**Appendix: The chain with one mass and two alternating springs**

**1. Premises and conventions**

Equal masses M lie on a line and move along it. Neighbours are joined by harmonic springs whose force constants alternate between K and G, with K ≥ G > 0. There are no other forces, and the motion is classical. The repeat length of the chain is a, and each cell contains two masses.

In cell n the displacement of the first mass from equilibrium is uₙ and that of the second is vₙ. Spring K joins the two masses of one cell. Spring G joins the second mass of cell n to the first mass of cell n+1. The chain has N cells and is closed periodically, so that cell n+N is the same as cell n.

The potential energy, measured from equilibrium, is

U = ½K Σₙ (vₙ − uₙ)² + ½G Σₙ (uₙ₊₁ − vₙ)².  (1)

**2. Equations of motion**

The coordinate uₙ occurs in two terms of the energy: the K term of cell n and the G term that links it to vₙ₋₁. The coordinate vₙ occurs in the K term of cell n and in the G term that links it to uₙ₊₁. Newton's law, with force equal to minus the derivative of U, gives

M d²uₙ/dt² = −K(uₙ − vₙ) − G(uₙ − vₙ₋₁),  (2a)
M d²vₙ/dt² = −K(vₙ − uₙ) − G(vₙ − uₙ₊₁).  (2b)

These equations keep their form when n is shifted by one. Solutions can therefore be sought that gain a fixed phase factor from cell to cell:

uₙ = A exp[i(kna − ωt)],  vₙ = B exp[i(kna − ωt)].  (3)

The real parts are the physical displacements. In this convention both masses of a cell carry the same factor exp(ikna), and any phase between them is contained in B/A.

Periodic closure requires exp(ikNa) = 1, hence k = 2πm/(Na) with integer m. Adding 2π/a to k leaves every factor exp(ikna) unchanged, so the N distinct values can be taken from −π/a < k ≤ π/a.

**3. The two-by-two problem**

Two time derivatives multiply each displacement by −ω². In (2a), vₙ₋₁ equals vₙ exp(−ika). In (2b), uₙ₊₁ equals uₙ exp(ika). After division by the common exponential and a change of sign, the equations become

Mω²A = (K + G)A − (K + G e^(−ika))B,  (4a)
Mω²B = (K + G)B − (K + G e^(ika))A.  (4b)

Define

s(k) = K + G e^(ika).  (5)

Its complex conjugate s* is the coefficient of B in (4a), apart from the sign. The amplitudes thus form an eigenvector, with eigenvalue Mω², of the Hermitian matrix

D(k) = [ K + G, −s* ; −s, K + G ],  (6)

where the semicolon separates the rows.

A nonzero pair (A, B) exists when the determinant of D − Mω² vanishes:

(K + G − Mω²)² − |s|² = 0.  (7)

The squared modulus is

|s|² = (K + G e^(ika))(K + G e^(−ika)) = K² + G² + KG(e^(ika) + e^(−ika)) = K² + G² + 2KG cos ka.  (8)

Taking both square roots in (7) gives the dispersion relation

Mω±² = K + G ± √(K² + G² + 2KG cos ka).  (9)

The upper sign is the optical branch and the lower sign the acoustic branch. Since cos ka ≤ 1, the root is at most K + G. Both values of ω² are therefore nonnegative, and ω± denotes the nonnegative frequency.

These solutions account for all vibrations of the chain. For each k the Hermitian matrix D has two orthogonal eigenvectors, and plane waves with different allowed k are orthogonal when summed over the cells. Each of the N values of k thus supplies two independent displacement patterns, and their total equals the number of coordinates.

**4. Amplitude ratio**

Equation (4a) can be written (K + G − Mω²)A = s*B. By (9), the bracket equals −|s| on the optical branch and +|s| on the acoustic branch. For s ≠ 0, division by s* and the identity |s|/s* = s/|s| give

B/A = −s/|s| (optical),  B/A = +s/|s| (acoustic).  (10)

The number s/|s| has modulus one. The two masses therefore oscillate with equal amplitude at every k for which s ≠ 0, and the two branches differ by a reversal of the relative sign.

The exceptional case s = 0 needs K = G and ka = π, because |s| ≥ K − G. There D is a multiple of the unit matrix, the two frequencies coincide, and every ratio B/A solves (4a) and (4b). A pair of orthogonal modes with |B/A| = 1 can still be chosen, for instance B/A = 1 and B/A = −1.

If the plane-wave phase is instead evaluated at the actual position na + d of the second mass, its amplitude becomes B exp(−ikd). This changes the phase of the ratio but not its modulus.

**5. Band edges and gap**

As |k| grows from 0 to π/a, cos ka falls from 1 to −1. The root |s| consequently falls from K + G to K − G. Equation (9) then gives these limits:

Acoustic branch: ½Mω² rises from 0 to G.
Optical branch: ½Mω² falls from K + G to K.

In the limit N → ∞ the allowed k fill the zone, and both bands are filled continuously. For K > G no mode has a frequency ω in the interval

G < ½Mω² < K.  (11)

The width of the gap in angular frequency is √(2/M)(√K − √G), which vanishes at K = G.

The eigenvectors explain the edges. At k = 0, s is positive, so the acoustic mode has B = A and is a uniform translation that stretches no spring. The optical mode has B = −A, and both springs attached to a mass oppose its displacement.

At ka = π and K > G, s = K − G is again positive. The acoustic mode has B = A, so the two masses of a cell move together and K is not stretched. The next cell moves oppositely, so each G spring is stretched by twice the displacement of one mass. The restoring force is G times this stretch, which gives ½Mω² = G.

The optical mode at ka = π has B = −A. The sign change between cells makes uₙ₊₁ = vₙ, so G is not stretched. Each K spring is stretched by twice the displacement of one mass, which gives ½Mω² = K.

**6. Long waves and the speed of sound**

Multiplying the two solutions in (9) gives

M²ω₊²ω₋² = (K + G)² − |s|² = 2KG(1 − cos ka).  (12)

Division by Mω₊² = K + G + |s| gives the acoustic branch in the form

Mω₋² = 2KG(1 − cos ka)/(K + G + |s|).  (13)

For ka → 0, 1 − cos ka tends to (ka)²/2 to leading order, while the denominator tends to 2(K + G). Hence

Mω₋² → KG(ka)²/[2(K + G)],  (14)

and ω₋ → v|k| with the sound speed

v = a √{KG/[2M(K + G)]}.  (15)

Statics gives the same result. The two springs of a cell act in series with force constant κ = KG/(K + G), and the cell has mass 2M. A uniform line with tension modulus κa and mass density 2M/a has v² = κa²/(2M), which is (15).

**7. Two limits of the spring ratio**

*Weak coupling, G ≪ K.* Expansion of the root to first order in G gives |s| = K + G cos ka, with a remainder of order G²/K. Equation (9) becomes

½Mω₊² = K + ½G(1 + cos ka),  (16a)
½Mω₋² = ½G(1 − cos ka) = G sin²(ka/2).  (16b)

At G = 0 the optical frequency is given by ½Mω₊² = K. This is the vibration of an isolated pair with spring K and reduced mass M/2. The weak spring spreads this molecular frequency into a band. Equation (16b) is the dispersion of a monatomic chain of rigid pairs, each of mass 2M, joined by springs G.

The optical width in ω follows from the band edges without expansion. Its ratio to the acoustic width √(2/M)√G is

(√(K + G) − √K)/√G = √G/(√(K + G) + √K).  (17)

For G/K → 0 this ratio tends to ½√(G/K), and thus to zero. The optical band is then narrow in comparison with the acoustic band.

*Equal springs, K = G.* Now |s|²/K² = 2(1 + cos ka) = 4 cos²(ka/2). In the chosen zone cos(ka/2) is nonnegative, so |s|/K = 2 cos(ka/2). The half-angle identities turn (9) into

Mω₊²/K = 4 cos²(ka/4),  Mω₋²/K = 4 sin²(ka/4).  (18)

Let the masses also be equally spaced, at distance a/2. The monatomic chain then has the single branch Mω²/K = 4 sin²(qa/4) for −2π/a < q ≤ 2π/a. Its inner half, q = k, is the acoustic branch in (18). A shift of q by 2π/a changes qa/4 by π/2 and turns the squared sine into a squared cosine. The outer half, moved into the smaller zone by this shift, is the optical branch. The two branches are one monatomic curve, folded, and they meet at ka = π.

**8. Illustration: atomic planes in a silicon-mass model crystal**

Consider a model semiconductor with an assumed diamond structure and atoms of mass M = 28.085 amu, the mass of silicon. Nearest neighbours are joined by unstressed central springs with an assumed force constant f = 150 N/m, and the assumed bond length is b = 0.24 nm. The wave travels along a bond direction, given by the unit vector n. All atoms in a plane normal to n move together along n.

An atom of the first type has one bond along n and three slanting bonds with unit vectors e₁, e₂, e₃. In the tetrahedral arrangement eⱼ·n = −1/3 and e₁ + e₂ + e₃ = −n. The bond along n contributes the force constant K = f.

For a relative displacement Δ along n, the three slanting bonds exert the force

−f Σⱼ eⱼ(eⱼ·n)Δ = (f/3)(e₁ + e₂ + e₃)Δ = −(f/3)nΔ.  (19)

The sideways forces cancel, and G = f/3. For an atom of the second type all bond vectors are reversed, which leaves (19) unchanged. The atoms therefore obey (2a) and (2b), with K across the wide plane spacing b and G across the narrow spacing b/3. The repeat length is a = 4b/3 = 0.320 nm.

Inserting K = 150 N/m and G = 50.0 N/m in (9) gives the phonon energies ħω:

| ka | acoustic (meV) | optical (meV) |
|---|---|---|
| 0 | 0 | 61.0 |
| π/2 | 19.7 | 57.7 |
| π | 30.5 | 52.8 |

The gap has a width of 22.3 meV. The optical band is 0.268 times as wide as the acoustic band, in agreement with (17). At ka = π/2 the amplitudes have equal modulus, and on the acoustic branch B leads A by arg s = arctan(G/K) = 18.4 degrees in the phase kna.

The two branches approach each other as ka grows from 0 to π, but the gap still separates them at the zone boundary. The figure shows their phonon energies ħω from (9) for K = 150 N/m, G = 50.0 N/m and M = 28.085 amu, with horizontal lines at the two edges of the gap.

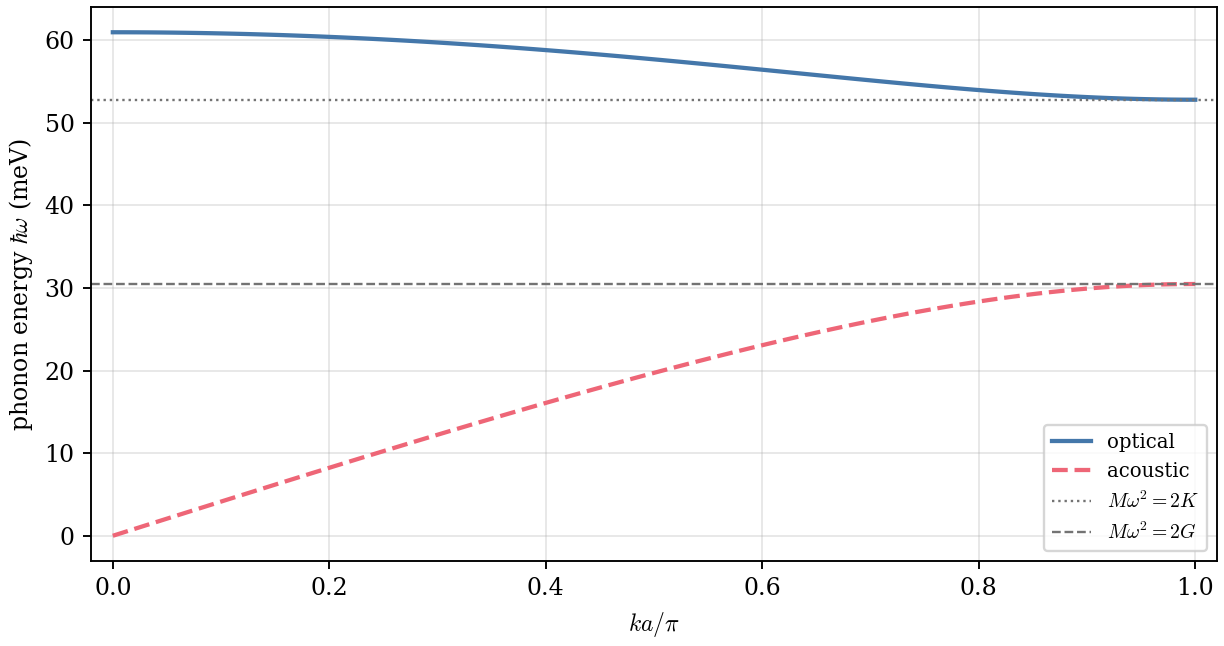

For these force constants (15) reduces to v = a√[f/(8M)], which gives a longitudinal sound speed of 6420 m/s in the model crystal.